# Diamagnetic shift of a Wannier–Mott exciton in a weak magnetic field

The goal is the energy by which a weak magnetic field raises an S exciton, worked out from the two-particle Hamiltonian and then evaluated for the 2S state in a model of CdTe. At each **Predict** prompt, write down your answer before you read on.

## 1. Premises and conventions

- The electron and the hole belong to isotropic, parabolic, non-degenerate bands with effective masses $m_e$ and $m_h$. Spin terms and electron–hole exchange are left out.
- They attract each other through a Coulomb potential screened by a constant relative permittivity $\varepsilon$.
- SI units are used, and $e>0$. The electron has charge $-e$, the hole $+e$.
- The field $\mathbf B=B\hat{\mathbf z}$ is uniform, with vector potential $\mathbf A(\mathbf r)=\tfrac12\mathbf B\times\mathbf r$.
- The exciton has zero pseudomomentum, a quantity defined in Section 2.
- Energies are counted from the band gap.

The Hamiltonian is

$$
H=\frac{[\mathbf p_e+e\mathbf A(\mathbf r_e)]^2}{2m_e}+\frac{[\mathbf p_h-e\mathbf A(\mathbf r_h)]^2}{2m_h}-\frac{e^2}{4\pi\varepsilon_0\varepsilon\,|\mathbf r_e-\mathbf r_h|}.
$$

Let $M=m_e+m_h$ and $1/\mu=1/m_e+1/m_h$. The relative coordinate is $\mathbf r=\mathbf r_e-\mathbf r_h=(x,y,z)$ with momentum $\mathbf p$. The centre of mass is $\mathbf R=(m_e\mathbf r_e+m_h\mathbf r_h)/M$ with momentum $\mathbf P$.

## 2. Separating the centre of mass

The definitions of $\mathbf r$ and $\mathbf R$ give

$$
\mathbf r_e=\mathbf R+\frac{m_h}{M}\mathbf r,\quad \mathbf r_h=\mathbf R-\frac{m_e}{M}\mathbf r,\quad
\mathbf p_e=\frac{m_e}{M}\mathbf P+\mathbf p,\quad \mathbf p_h=\frac{m_h}{M}\mathbf P-\mathbf p .
$$

Because $\mathbf A$ is linear in its argument, the two kinetic momenta become

$$
\boldsymbol\Pi_e=\frac{m_e}{M}\mathbf P+\mathbf p+e\mathbf A(\mathbf R)+\frac{e\,m_h}{M}\mathbf A(\mathbf r),
$$

$$
\boldsymbol\Pi_h=\frac{m_h}{M}\mathbf P-\mathbf p-e\mathbf A(\mathbf R)+\frac{e\,m_e}{M}\mathbf A(\mathbf r).
$$

The terms with $\mathbf A(\mathbf R)$ still tie the internal motion to the position of the pair.

> **Predict.** Which phase factor removes $\mathbf A(\mathbf R)$ from both expressions?

Take the unitary factor $U=\exp[\,ie\,\mathbf A(\mathbf r)\cdot\mathbf R/\hbar\,]$. The exponent contains

$$
\mathbf A(\mathbf r)\cdot\mathbf R=\tfrac12(\mathbf B\times\mathbf r)\cdot\mathbf R=\tfrac12\,\mathbf r\cdot(\mathbf R\times\mathbf B).
$$

Its gradient with respect to $\mathbf R$ is $\mathbf A(\mathbf r)$. Its gradient with respect to $\mathbf r$ is $\tfrac12\mathbf R\times\mathbf B=-\mathbf A(\mathbf R)$. Hence

$$
U^\dagger\mathbf P U=\mathbf P+e\mathbf A(\mathbf r),\qquad U^\dagger\mathbf p\,U=\mathbf p-e\mathbf A(\mathbf R).
$$

Inserting these, and using $m_e/M+m_h/M=1$, gives

$$
U^\dagger\boldsymbol\Pi_eU=\frac{m_e}{M}\mathbf P+\mathbf p+e\mathbf A(\mathbf r),\qquad
U^\dagger\boldsymbol\Pi_hU=\frac{m_h}{M}\mathbf P-\mathbf p+e\mathbf A(\mathbf r).
$$

The coordinate $\mathbf R$ has dropped out, so $\mathbf P$ is conserved in the transformed problem. In the original problem the conserved operator is $U\mathbf PU^\dagger=\mathbf P-e\mathbf A(\mathbf r)$, the pseudomomentum. Its value is zero by premise, so the state is $\Psi=U\phi(\mathbf r)$ and $\mathbf P\phi=0$.

## 3. The relative Hamiltonian

> **Predict.** The squares of $\mathbf p+e\mathbf A$ and $-\mathbf p+e\mathbf A$ contain cross terms of opposite sign. Which mass combination multiplies the term linear in $B$, and which multiplies the quadratic term?

Since $\nabla\cdot\mathbf A=0$, we have $\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p=2\mathbf A\cdot\mathbf p=\mathbf B\cdot(\mathbf r\times\mathbf p)=BL_z$. Also $\mathbf A^2=B^2(x^2+y^2)/4$. The cross terms subtract and the quadratic terms add:

$$
H_{\rm rel}=\frac{\mathbf p^2}{2\mu}-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}
+\frac{eB}{2}\left(\frac1{m_e}-\frac1{m_h}\right)L_z+\frac{e^2B^2}{8\mu}(x^2+y^2).
$$

The last term is the diamagnetic one. It contains the reduced mass alone.

The operator $L_z$ commutes with $H_{\rm rel}$, because every term is symmetric under rotation about $z$. An S state has $L_z=0$ and stays in that sector, where the linear term vanishes at every order in $B$.

## 4. When first-order theory may be used

At $B=0$ the problem is hydrogenic, with

$$
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2},\qquad
\mathrm{Ry}=\frac{\hbar^2}{2\mu a^2},\qquad E_n=-\frac{\mathrm{Ry}}{n^2}.
$$

Here $a$ and $\mathrm{Ry}$ are the exciton's Bohr radius and Rydberg energy. For $n\ge2$ each level is degenerate, so the first-order shift is a plain expectation value provided the perturbation does not couple the chosen state to its degenerate partners.

> **Predict.** The partners of 2S are the three 2P states. Does $x^2+y^2$ couple them to 2S?

It does not. The operator $x^2+y^2$ is even under $\mathbf r\to-\mathbf r$, 2S is even, and the 2P states are odd. For 1S there is no partner. So for $n=1$ and $n=2$

$$
\Delta E_{nS}=\frac{e^2B^2}{8\mu}\langle x^2+y^2\rangle_{nS}
$$

to first order in the diamagnetic term.

At $n=3$ the situation changes, because the 3D state with $L_z=0$ is even as well. With the radial functions $R_{30}\propto(1-\tfrac{2r}{3a}+\tfrac{2r^2}{27a^2})e^{-r/3a}$ and $R_{32}\propto r^2e^{-r/3a}$, both normalised, the matrix element of $x^2+y^2$ between 3S and this 3D state has magnitude 42.4 $a^2$. The diagonal 3S element is 138 $a^2$. In a degenerate $n=3$ level the two states therefore mix at first order, and a matrix must be diagonalised.

For $n\ge3$ the expectation value is thus a diagonal matrix element. It becomes the first-order shift if a further interaction separates nS from the other even states of that level by much more than their diamagnetic coupling, while leaving the nS wave function hydrogenic.

## 5. The mean square radius

An S state is spherically symmetric, so $\langle x^2\rangle=\langle y^2\rangle=\langle z^2\rangle$ and

$$
\langle x^2+y^2\rangle=\tfrac23\langle r^2\rangle .
$$

To find $\langle r^2\rangle$ for every $n$ at once, measure $r$ in units of $a$ and write the radial function as $u(r)/r$. The radial equation for $L=0$ is

$$
u''=Wu,\qquad W(r)=\frac1{n^2}-\frac2r .
$$

> **Predict.** Can moments such as $\langle r^2\rangle$ be obtained without knowing $u$ explicitly?

They can. Choose a power $f(r)=r^k$ with $k\ge2$ and integrate the derivative of $f u'^2$ from $0$ to $\infty$. Near the origin $u\propto r$, and $u$ decays exponentially at large $r$, so all boundary terms below vanish. First,

$$
0=\int (fu'^2)'\,dr=\int f'u'^2\,dr+\int fW(u^2)'\,dr=\int f'u'^2\,dr-\int (fW)'u^2\,dr .
$$

Integrating the first term by parts twice gives

$$
\int f'u'^2\,dr=-\int f''uu'\,dr-\int f'Wu^2\,dr=\tfrac12\int f'''u^2\,dr-\int f'Wu^2\,dr .
$$

Together, for normalised $u$,

$$
\tfrac12\langle f'''\rangle-2\langle f'W\rangle-\langle fW'\rangle=0,\qquad W'=\frac{2}{r^2}.
$$

**Choice $f=r^2$.** Here $f'''=0$ and $f'=2r$, so

$$
-\frac{4}{n^2}\langle r\rangle+8-2=0\quad\Rightarrow\quad\langle r\rangle=\frac{3n^2}{2}.
$$

**Choice $f=r^3$.** Here $f'''=6$ and $f'=3r^2$, so

$$
3-\frac{6}{n^2}\langle r^2\rangle+12\langle r\rangle-2\langle r\rangle=0 .
$$

Inserting $\langle r\rangle$ and restoring the unit of length,

$$
\langle r^2\rangle_{nS}=\frac{n^2(5n^2+1)}{2}\,a^2,\qquad
\langle x^2+y^2\rangle_{nS}=\frac{n^2(5n^2+1)}{3}\,a^2 .
$$

## 6. The shift

Define the dimensionless field

$$
\gamma=\frac{\hbar eB}{2\mu\,\mathrm{Ry}}=\frac{eBa^2}{\hbar},
$$

where the second form follows from $\mathrm{Ry}=\hbar^2/(2\mu a^2)$. Then $e^2B^2a^2/\mu=\gamma^2\hbar^2/(\mu a^2)=2\gamma^2\,\mathrm{Ry}$, and the first-order expression becomes

$$
\boxed{\;\Delta E_{nS}=\frac{e^2B^2a^2}{24\mu}\,n^2(5n^2+1)=\mathrm{Ry}\,\gamma^2\,\frac{n^2(5n^2+1)}{12}\;}
$$

for $n=1,2$, and for higher $n$ under the separation condition of Section 4.

> **Predict.** By what factor does the 2S shift exceed the 1S shift?

The two cases are

$$
\Delta E_{1S}=\frac{e^2B^2a^2}{4\mu}=\tfrac12\mathrm{Ry}\,\gamma^2,\qquad
\Delta E_{2S}=\frac{7e^2B^2a^2}{2\mu}=7\,\mathrm{Ry}\,\gamma^2 ,
$$

so the factor is 14.

The ratio of the shift to the zero-field binding energy $\mathrm{Ry}/n^2$ is $\gamma^2n^4(5n^2+1)/12$. Since $5n^2+1\le6n^2$, this is at most $(\gamma n^3)^2/2$. The condition $\gamma n^3\ll1$ therefore makes the shift small compared with the binding energy.

## 7. How weak is weak for 2S?

The coupling of 2S to other levels enters at the next order, $\gamma^4$. In units of $a$ and $\mathrm{Ry}$ the Hamiltonian in the sector $L_z=0$ is

$$
H_0+\gamma^2V,\qquad H_0=-\nabla^2-\frac2r,\qquad V=\frac{x^2+y^2}{4}=\frac{r^2}{6}\,[1-P_2(\cos\theta)],
$$

with $P_2$ the second Legendre polynomial. The unnormalised 2S function is $\psi_0=(1-r/2)e^{-r/2}$, with energy $-1/4$ and $\langle V\rangle=7$.

> **Predict.** Does the coupling to other levels raise or lower the energy, compared with the first-order result?

The first correction $\chi$ to the wave function obeys $(H_0+\tfrac14)\chi=(7-V)\psi_0$. Setting $\chi=[F(r)+G(r)P_2(\cos\theta)]e^{-r/2}$ separates this into

$$
F''+\left(\frac2r-1\right)F'+\frac Fr=\left(\frac{r^2}{6}-7\right)\left(1-\frac r2\right),
$$

$$
G''+\left(\frac2r-1\right)G'+\left(\frac1r-\frac6{r^2}\right)G=-\frac{r^2}{6}\left(1-\frac r2\right).
$$

Polynomials solve both equations, as substitution confirms:

$$
F=\frac{r^4}{36}+\frac{7r^3}{36}-\frac{7r^2}{6},\qquad
G=-\frac{r^4}{36}-\frac{r^3}{9}-\frac{2r^2}{3}.
$$

Projecting the second-order equation onto $\psi_0$ gives the coefficient of $\gamma^4$ as $\langle\psi_0|V-7|\chi\rangle/\langle\psi_0|\psi_0\rangle$. Adding a multiple of $\psi_0$ to $\chi$ does not alter it, because $\langle V-7\rangle=0$. The angular average of $P_2^2$ is $1/5$, so

$$
-C=\frac{\displaystyle\int_0^\infty r^2\left(1-\frac r2\right)e^{-r}\left[\left(\frac{r^2}{6}-7\right)F-\frac{r^2}{30}G\right]dr}{\displaystyle\int_0^\infty r^2\left(1-\frac r2\right)^2e^{-r}\,dr}.
$$

The integrals give $C=$ 318.67. The energy is lowered relative to the first-order result:

$$
E_{2S}=\mathrm{Ry}\left[-\tfrac14+7\gamma^2-C\gamma^4\right]\quad\text{through order }\gamma^4 .
$$

The $\gamma^4$ term is small compared with the diamagnetic shift when $C\gamma^2/7\ll1$, that is, when $\gamma$ is well below $\sqrt{7/C}=$ 0.148.

## 8. Numerical illustration: 2S in a model of CdTe

The static relative permittivity of zinc-blende CdTe is 10.2 at 300 K (compiled value, Rakita 2019). The reduced mass is an assumed model parameter, $\mu=$ 0.08 $m_0$, with $m_0$ the free-electron mass. The field is 0.2 T. The energies below belong to this model.

1. **Scales.** The Bohr radius is $a=$ 6.75 nm and the Rydberg energy is $\mathrm{Ry}=$ 10.5 meV.
2. **Field strength.** The dimensionless field is $\gamma=eBa^2/\hbar=$ 0.0138, which gives $\gamma n^3=$ 0.111 for $n=2$.

> **Predict.** Estimate $7\,\mathrm{Ry}\,\gamma^2$ from these values before reading the result.

3. **Shift.** The first-order result is

$\Delta E_{2S}=7\,\mathrm{Ry}\,\gamma^2=$ **14.0 µeV**, upward in energy.

4. **Check on the weak-field premise.** The next term, $-C\,\mathrm{Ry}\,\gamma^4$, is −0.122 µeV. Its magnitude is 0.87 % of the first-order shift.

For comparison, the 1S shift in the same model and field is 1.00 µeV, smaller by the factor 14 found in Section 6.

The first-order 2S shift rises above the result through order $\gamma^4$ as the field grows, while at the marked field of 0.2 T the two curves are almost indistinguishable. Both are plotted against $B$ for the model of CdTe, with $\varepsilon=$ 10.2 and $\mu=$ 0.08 $m_0$ held fixed.

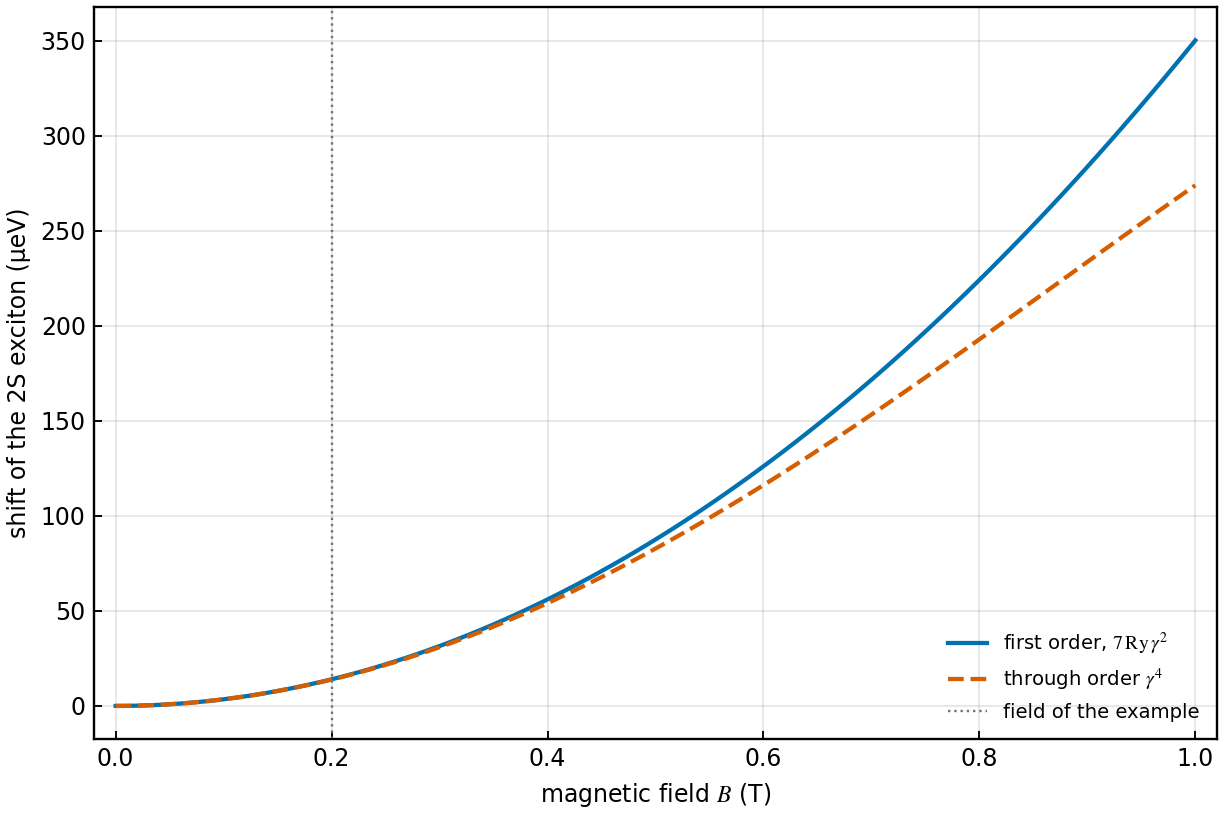

The assumed mass enters strongly: at fixed $\varepsilon$ and $B$, $a\propto1/\mu$ and hence $\Delta E_{2S}\propto a^2/\mu\propto\mu^{-3}$. Doubling $\mu$ would divide the first-order shift by 8.